# How far apart can the film and surface-renewal enhancement factors get?

**Question.** I am modelling a packed column in which COF₂ from a chamber-clean exhaust dissolves in water and hydrolyses. I treat the hydrolysis as first order in dissolved COF₂ and take the bulk liquid to be free of it. Film theory then gives me $E=\mathrm{Ha}/\tanh\mathrm{Ha}$, while Danckwerts surface renewal gives $E=\sqrt{1+\mathrm{Ha}^2}$. The two pictures of the liquid have little in common, yet the curves nearly coincide. Where do the formulas come from, what is their largest relative difference, and at which $\mathrm{Ha}$ does it occur?

---

**Answer.** The renewal factor is the larger one at every $\mathrm{Ha}>0$. Its excess over the film factor has a single maximum of 8.81 percent, at $\mathrm{Ha}=$ 1.43. The derivation has four parts: the film flux, the renewal flux, the limits they share, and the maximum of their ratio.

## Premises and conventions

The hydrolysis is

$$\mathrm{COF_2+H_2O\rightarrow CO_2+2\,HF}.$$

1. Water is in excess and the reaction is irreversible, so dissolved COF₂ at concentration $c$ disappears at the rate $kc$ per liquid volume, with constant $k$.
2. The diffusion coefficient $D$ of dissolved COF₂ is constant.
3. The coordinate $x$ runs from the gas–liquid interface at $x=0$ into the liquid. Fluxes are positive into the liquid.
4. The interface concentration $c_i$ is fixed, and the bulk concentration is zero.
5. Without reaction, the mean absorption flux is $k_Lc_i$. This defines the physical mass-transfer coefficient $k_L$.

The enhancement factor compares the absorption flux $J$ with reaction to the flux without it, at the same $c_i$ and $k_L$:

$$E=\frac{J}{k_Lc_i},\qquad \mathrm{Ha}=\frac{\sqrt{kD}}{k_L}.$$

Both models receive the same $k$, $D$ and $k_L$, and therefore the same $\mathrm{Ha}$.

## Part 1: the film

Film theory places all resistance in a stagnant layer of thickness $\delta$, with $c(0)=c_i$ and $c(\delta)=0$.

**Without reaction.** The steady equation $Dc''=0$ has a linear solution, and its flux is $Dc_i/\delta$. Premise 5 then fixes the thickness:

$$\delta=\frac{D}{k_L}.$$

**With reaction.** The steady balance in the layer is

$$D\,\frac{d^2c}{dx^2}=kc.$$

Write $m=\sqrt{k/D}$. The general solution is a combination of $\sinh mx$ and $\cosh mx$. The combination that vanishes at $\delta$ and equals $c_i$ at the interface is

$$c(x)=c_i\,\frac{\sinh[m(\delta-x)]}{\sinh m\delta}.$$

The absorption flux is the diffusive flux at the interface, because everything that enters the liquid crosses that plane:

$$J_F=-D\,c'(0)=Dm\,c_i\coth m\delta .$$

The film thickness found above gives

$$m\delta=\sqrt{\frac{k}{D}}\;\frac{D}{k_L}=\mathrm{Ha},\qquad Dm=\sqrt{kD}=k_L\,\mathrm{Ha}.$$

Hence

$$\boxed{E_F=\frac{\mathrm{Ha}}{\tanh\mathrm{Ha}}}$$

## Part 2: surface renewal

Here the interface is a mosaic of liquid elements. Each arrives from the bulk with $c=0$, absorbs by unsteady diffusion, and is then replaced. Diffusion within an element is treated as if the element were infinitely deep.

**Age distribution.** Every element has the same probability per time $s$ of being replaced, whatever its age. In the steady state the surface fraction per age interval, $\varphi(t)$, therefore obeys $\varphi'=-s\varphi$. Normalising its integral to one gives

$$\varphi(t)=s\,e^{-st}.$$

**Without reaction.** An element of age $t$ has the profile

$$c_0(x,t)=c_i\,\mathrm{erfc}\frac{x}{2\sqrt{Dt}},$$

which satisfies $\partial_tc_0=D\,\partial_x^2c_0$, equals $c_i$ at $x=0$, and starts from zero for $x>0$. Its flux at the interface is

$$J_0(t)=c_i\sqrt{\frac{D}{\pi t}}.$$

With $\int_0^\infty e^{-pt}t^{-1/2}dt=\sqrt{\pi/p}$, the average over ages is

$$\int_0^\infty s\,e^{-st}J_0(t)\,dt=c_i\sqrt{Ds},$$

so premise 5 gives $k_L=\sqrt{Ds}$.

**With reaction.** The equation to solve is $\partial_tc=D\,\partial_x^2c-kc$, with the same boundary and initial values. Its bounded solution can be built from $c_0$:

$$c(x,t)=e^{-kt}c_0(x,t)+k\int_0^te^{-ku}c_0(x,u)\,du .$$

To verify this, take the time derivative first. The term $-ke^{-kt}c_0$ from the first part cancels the derivative of the integral, which leaves

$$\partial_tc=e^{-kt}\,\partial_tc_0 .$$

For the diffusion term, replace $D\,\partial_x^2c_0$ by the time derivative of $c_0$ and integrate by parts, using $c_0(x,0)=0$ for $x>0$:

$$\begin{aligned}
D\,\partial_x^2c&=e^{-kt}\partial_tc_0+k\int_0^te^{-ku}\,\partial_uc_0\,du\\
&=e^{-kt}\partial_tc_0+k\left[e^{-kt}c_0+k\int_0^te^{-ku}c_0\,du\right]\\
&=\partial_tc+kc .
\end{aligned}$$

This is the required equation. At the interface the formula gives $c_i[e^{-kt}+(1-e^{-kt})]=c_i$, and at $t=0$ it gives zero for $x>0$. All conditions are met.

The interface flux follows by differentiating with respect to $x$. This may be done under the integral, because $|\partial_xc_0|$ is bounded by $c_i/\sqrt{\pi Du}$, which is integrable at $u=0$:

$$J(t)=e^{-kt}J_0(t)+k\int_0^te^{-ku}J_0(u)\,du .$$

Inserting $J_0$ gives the explicit form

$$J(t)=c_i\sqrt{\frac{D}{\pi t}}\,e^{-kt}+c_i\sqrt{kD}\;\mathrm{erf}\sqrt{kt}.$$

**Averaging over ages.** The first term of the integral form contributes

$$s\int_0^\infty e^{-(s+k)t}J_0(t)\,dt .$$

In the second term all factors are positive, so the order of integration may be exchanged:

$$k\int_0^\infty e^{-ku}J_0(u)\left[\int_u^\infty s\,e^{-st}dt\right]du
=k\int_0^\infty e^{-(s+k)u}J_0(u)\,du .$$

The two contributions contain the same integral. Their sum is

$$J_S=(s+k)\int_0^\infty e^{-(s+k)u}\,c_i\sqrt{\frac{D}{\pi u}}\,du=c_i\sqrt{D(s+k)} .$$

Reaction thus acts on the mean flux as an increase of the renewal rate from $s$ to $s+k$. Dividing by $k_Lc_i=c_i\sqrt{Ds}$ gives $E_S=\sqrt{1+k/s}$. Since $s=k_L^2/D$, the ratio $k/s$ equals $kD/k_L^2=\mathrm{Ha}^2$, and

$$\boxed{E_S=\sqrt{1+\mathrm{Ha}^2}}$$

## Part 3: the shared limits

**Slow reaction.** Expansion about $\mathrm{Ha}=0$ gives

$$E_F=1+\frac{\mathrm{Ha}^2}{3}+\dots,\qquad E_S=1+\frac{\mathrm{Ha}^2}{2}+\dots$$

Both factors tend to 1, since both models were calibrated to the same physical flux.

**Fast reaction.** The distances from the line $E=\mathrm{Ha}$ are

$$E_F-\mathrm{Ha}=\frac{2\,\mathrm{Ha}}{e^{2\mathrm{Ha}}-1},\qquad
E_S-\mathrm{Ha}=\frac{1}{\sqrt{1+\mathrm{Ha}^2}+\mathrm{Ha}} .$$

Both vanish as $\mathrm{Ha}\to\infty$. The flux then approaches $c_i\sqrt{kD}$ in either model, and $k_L$ has dropped out. The reason is visible in the film profile: for large $m\delta$ it becomes $c_ie^{-mx}$ near the interface, with a depth $1/m=\delta/\mathrm{Ha}$ that is small compared with the film. The outer edge of the film no longer influences the absorption. In the renewal model the corresponding statement is $k\gg s$: the reaction sets the flux before the element is replaced.

The models are thus tied together at both ends, and any disagreement must lie in between.

## Part 4: the largest difference

Define the ratio

$$r(\mathrm{Ha})=\frac{E_S}{E_F}=\frac{\sqrt{1+\mathrm{Ha}^2}\,\tanh\mathrm{Ha}}{\mathrm{Ha}} .$$

Part 3 shows that $r\to1$ at both ends. The logarithmic derivative is

$$\frac{d\ln r}{d\,\mathrm{Ha}}=\frac{\mathrm{Ha}}{1+\mathrm{Ha}^2}+\frac{1}{\sinh\mathrm{Ha}\cosh\mathrm{Ha}}-\frac{1}{\mathrm{Ha}} .$$

The first and last terms combine to $-1/[\mathrm{Ha}(1+\mathrm{Ha}^2)]$, and $\sinh\mathrm{Ha}\cosh\mathrm{Ha}=\tfrac12\sinh2\mathrm{Ha}$. Therefore

$$\frac{d\ln r}{d\,\mathrm{Ha}}=\frac{2}{\sinh2\mathrm{Ha}}-\frac{1}{\mathrm{Ha}(1+\mathrm{Ha}^2)}
=\frac{2\mathrm{Ha}(1+\mathrm{Ha}^2)-\sinh2\mathrm{Ha}}{\mathrm{Ha}(1+\mathrm{Ha}^2)\sinh2\mathrm{Ha}} .$$

The denominator is positive, so the numerator decides the sign. With $y=2\mathrm{Ha}$ the numerator is $y+y^3/4-\sinh y=-y^3g(y)$, where the series of $\sinh y$ gives

$$g(y)=\frac{\sinh y-y-y^3/4}{y^3}=-\frac1{12}+\frac{y^2}{5!}+\frac{y^4}{7!}+\dots$$

Every term after the first has a positive coefficient. So $g$ increases strictly from $-1/12$ to infinity and has exactly one positive zero. Below that zero $r$ rises, and above it $r$ falls. The ratio therefore has one maximum, located by

$$\sinh(2\mathrm{Ha}_*)=2\,\mathrm{Ha}_*\,(1+\mathrm{Ha}_*^2).$$

The numerical root and the ratio there are

- $\mathrm{Ha}_*=$ 1.432
- $r(\mathrm{Ha}_*)=$ 1.0881

Because $r$ starts from 1, rises to this value and then descends towards 1, it follows for every $\mathrm{Ha}>0$ that

$$1<\frac{E_S}{E_F}\le r(\mathrm{Ha}_*)<1+\frac{9}{100} .$$

This is the nine-percent statement, with the film factor as the reference. If the renewal factor is the reference, the relative difference is $1-1/r$. It peaks at the same $\mathrm{Ha}_*$, with the value 8.09 percent.

The excess of the renewal factor over the film factor, $E_S/E_F-1$, is plotted against $\mathrm{Ha}$ on a logarithmic axis. It has a single peak of 8.81 percent at the marked $\mathrm{Ha}_*=$ 1.43 and falls towards zero on both sides, for slow and for fast reaction.

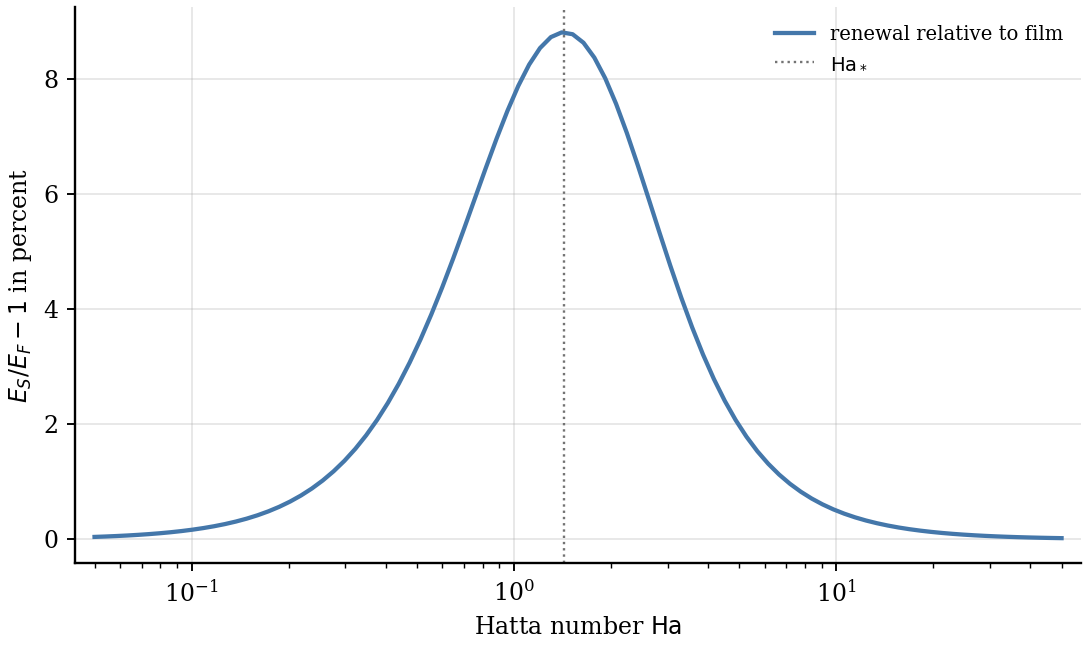

Values on either side of the maximum show its shape:

| $\mathrm{Ha}$ | $E_F$ | $E_S$ | $E_S/E_F-1$ in percent |
|---|---|---|---|
| 1/2 | 1.08 | 1.12 | 3.33 |
| 1 | 1.31 | 1.41 | 7.71 |
| 2 | 2.07 | 2.24 | 7.78 |
| 5 | 5.00 | 5.10 | 1.97 |

**What the bound covers.** It applies to $E$, and thus to the absorption flux at given $c_i$ and $k_L$. It does not carry over to the excess $E-1$. By the slow-reaction expansions,

$$\frac{E_S-1}{E_F-1}\to\frac32\qquad(\mathrm{Ha}\to0).$$

The same factor appears when $k$ is inferred from a given $E$ slightly above 1. The film model returns $k\approx3(E-1)k_L^2/D$ and the renewal model $k\approx2(E-1)k_L^2/D$. Close agreement in flux is therefore compatible with a substantial disagreement in the inferred rate constant.

## Numerical illustration: COF₂ hydrolysis in a packed column

Consider a thin horizontal slice of a model column. All its parameters are assumed, so the results belong to this model:

| Assumed quantity | Value |
|---|---|
| diffusion coefficient $D$ | 1.5 × 10⁻⁹ m²/s |
| physical coefficient $k_L$ | 10⁻⁴ m/s |
| hydrolysis rate constant $k$ | 15 s⁻¹ |
| interface concentration $c_i$ | 0.5 mol/m³ |
| interfacial area per packed volume $a$ | 150 m⁻¹ |
| liquid volume per packed volume $h_L$ | 0.08 |

**Enhancement.** These values give $\mathrm{Ha}=\sqrt{kD}/k_L=$ 1.50, and then

- film: $E_F=$ 1.657
- renewal: $E_S=$ 1.803

The renewal factor is higher by 8.79 percent.

**Fluoride load.** Each absorbed COF₂ molecule yields two fluorine atoms as HF or dissolved fluoride once it has hydrolysed. In a steady slice with no net export of dissolved COF₂, the fluoride release per packed volume is $2ak_LEc_i$. This is 0.0249 mol/(m³ s) in the film model and 0.0270 mol/(m³ s) in the renewal model. The percentage difference is that of $E$, because all other factors are shared.

**Is the bulk nearly free of COF₂?** The film model can test this premise. Let the bulk be well mixed at concentration $c_b$. The film solution with $c(\delta)=c_b$ is

$$c(x)=\frac{c_i\sinh[m(\delta-x)]+c_b\sinh mx}{\sinh m\delta},$$

and its fluxes at the interface and at the inner edge are

$$J(0)=k_L\mathrm{Ha}\,\frac{c_i\cosh\mathrm{Ha}-c_b}{\sinh\mathrm{Ha}},\qquad
J(\delta)=k_L\mathrm{Ha}\,\frac{c_i-c_b\cosh\mathrm{Ha}}{\sinh\mathrm{Ha}} .$$

The film is 0.0150 mm thick, and the liquid outside it fills the fraction $h_b=h_L-a\delta$ of the packed volume. In the steady state that liquid destroys what reaches it, $aJ(\delta)=kh_bc_b$. Solving for $c_b$ gives

$$\frac{c_b}{c_i}=\left[\cosh\mathrm{Ha}+\frac{kh_b}{ak_L}\,\frac{\sinh\mathrm{Ha}}{\mathrm{Ha}}\right]^{-1}.$$

For the slice this ratio is 0.887 percent. By the expression for $J(0)$, it lowers the film flux by the fraction $c_b/(c_i\cosh\mathrm{Ha})$, which is 0.377 percent. That is smaller than the gap between the two models. In this slice, then, choosing renewal instead of film theory changes the predicted fluoride load by 8.79 percent, within the bound of 8.81 percent that holds for every $\mathrm{Ha}$.